Question: Do two equal drives disturb both quadratures of a low-Q graphene drum?

I am modelling a graphene drum whose motion shifts the frequency ω_c of a superconducting microwave cavity. Two equal tones drive the cavity, at ω_c − Ω and ω_c + Ω, where Ω is the drum's angular frequency. The bath of the drum is at 0.02 K, and the cavity's bath is in its vacuum state. The device parameters are assumed values for a model system:

• drum frequency Ω/2π = 10 MHz
• mechanical quality factor Q = Ω/γ = 500
• effective mass m = 10⁻¹⁷ kg
• cavity energy decay rate κ/2π = 500 kHz
• coupling from each tone g/2π = 200 kHz

Here γ is the drum's energy decay rate. In the frame rotating at Ω, the drum has quadratures X = b + b† and P = −i(b − b†), so each has variance 1 in the ground state.

(a) Which quadrature does the cavity measure, and which does it disturb?
(b) What are Var X and Var P, and the matching rms amplitudes in picometres?
(c) How much does the finite ratio γ/κ change the back-action?

Answer

The cavity measures X and leaves it alone. All of the back-action goes into P. The derivation uses the linearised coupling and the rotating-wave approximation, with κ, γ and g much smaller than Ω. For your numbers κ/Ω = 0.0500, γ/Ω = 0.00200 and g/Ω = 0.0200.

1. The coupling

Start from H_int = −ħ g₀ a†a (b + b†), with b in the laboratory frame. In a frame rotating at ω_c, the two tones give the cavity the classical amplitude

α(t) = α (e^{iΩt} + e^{−iΩt}) = 2α cos Ωt,

with α real by choice of the phase references. Write a = α(t) + d, set g = g₀α, and keep the terms linear in d. With b now in the frame rotating at Ω,

H = −2ħg cos Ωt (d + d†)(b e^{−iΩt} + b† e^{iΩt}).

Dropping the terms that oscillate at twice the drum frequency leaves

H = −ħg X_c X, where X_c = d + d† and P_c = −i(d − d†).

The classical force, proportional to α(t)², has a constant part and a part at twice the drum frequency. The first shifts the rest position, and the resulting cavity shift is included in ω_c. The second is off resonance and is dropped as well.

2. What is measured and what is disturbed

X commutes with H. Using [X, P] = [X_c, P_c] = 2i and adding damping and input noise:

dX/dt = −(γ/2) X + √γ X_in
dP/dt = −(γ/2) P + 2g X_c + √γ P_in
dX_c/dt = −(κ/2) X_c + √κ X_c,in
dP_c/dt = −(κ/2) P_c + 2g X + √κ P_c,in

The cavity quadrature P_c picks up X, so X is measured. The noise of the other cavity quadrature, X_c, drives P. That answers (a).

3. The variances

The symmetrised input noise has strength 2n_th + 1 for the drum and 1 for the cavity, with n_th = 1/(exp(ħΩ/k_BT) − 1). The inputs are independent and all means are zero. In the steady state:

• 0 = −γ Var X + γ(2n_th + 1), so Var X = 2n_th + 1.
• 0 = −κ Var X_c + κ, so Var X_c = 1.
• 0 = −½(κ + γ)⟨P X_c⟩ + 2g Var X_c, so ⟨P X_c⟩ = 4g/(κ + γ).
• 0 = −γ Var P + 4g⟨P X_c⟩ + γ(2n_th + 1).

The last line gives

Var P = 2n_th + 1 + (4g)²/[γ(κ + γ)].

For γ ≪ κ this becomes Var P = 2n_th + 1 + (4g)²/(κγ).

4. Numbers for (b)

The mechanical decay rate is γ/2π = 10 MHz / 500 = 20 kHz.

The thermal occupation follows from ħΩ/(k_BT) = 0.0240, which gives n_th = 41.2.

In the back-action term the factors of 2π cancel:

(4 × 200 kHz)² / [20 kHz × (500 + 20) kHz] = 61.5.

Therefore, in units of the ground-state variance,

Var X = 83.4
Var P = 83.4 + 61.5 = 145.

For lengths, the displacement is x = x_zpf (X cos Ωt + P sin Ωt), with

x_zpf = √(½ħ/(mΩ)) = 0.290 pm.

The rms quadrature amplitudes are

x_zpf √(Var X) = 2.64 pm
x_zpf √(Var P) = 3.49 pm.

5. The effect of low Q, for (c)

The limiting formula gives a back-action term of 64 instead of 61.5. It is too large by the fraction γ/κ, here 4 percent.

Since γ = Ω/Q, lowering Q at fixed g, κ and Ω reduces the back-action term in Var P. The thermal term 2n_th + 1 does not depend on Q. Within this model, Var X stays at its thermal value for any g, while the excess in Var P grows as g².

The plot below shows both variances against g/2π, with the bath at 0.02 K, Ω/2π = 10 MHz, Q = 500 and κ/2π = 500 kHz held fixed. The two curves start together at the thermal value 83.4; Var X stays there, while Var P climbs away and reaches 145 at your coupling.

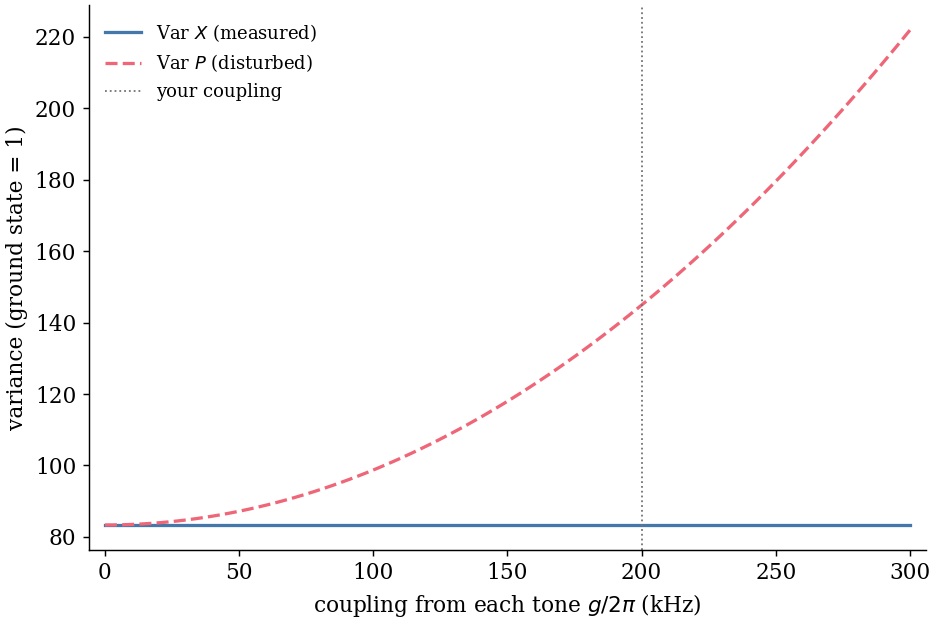

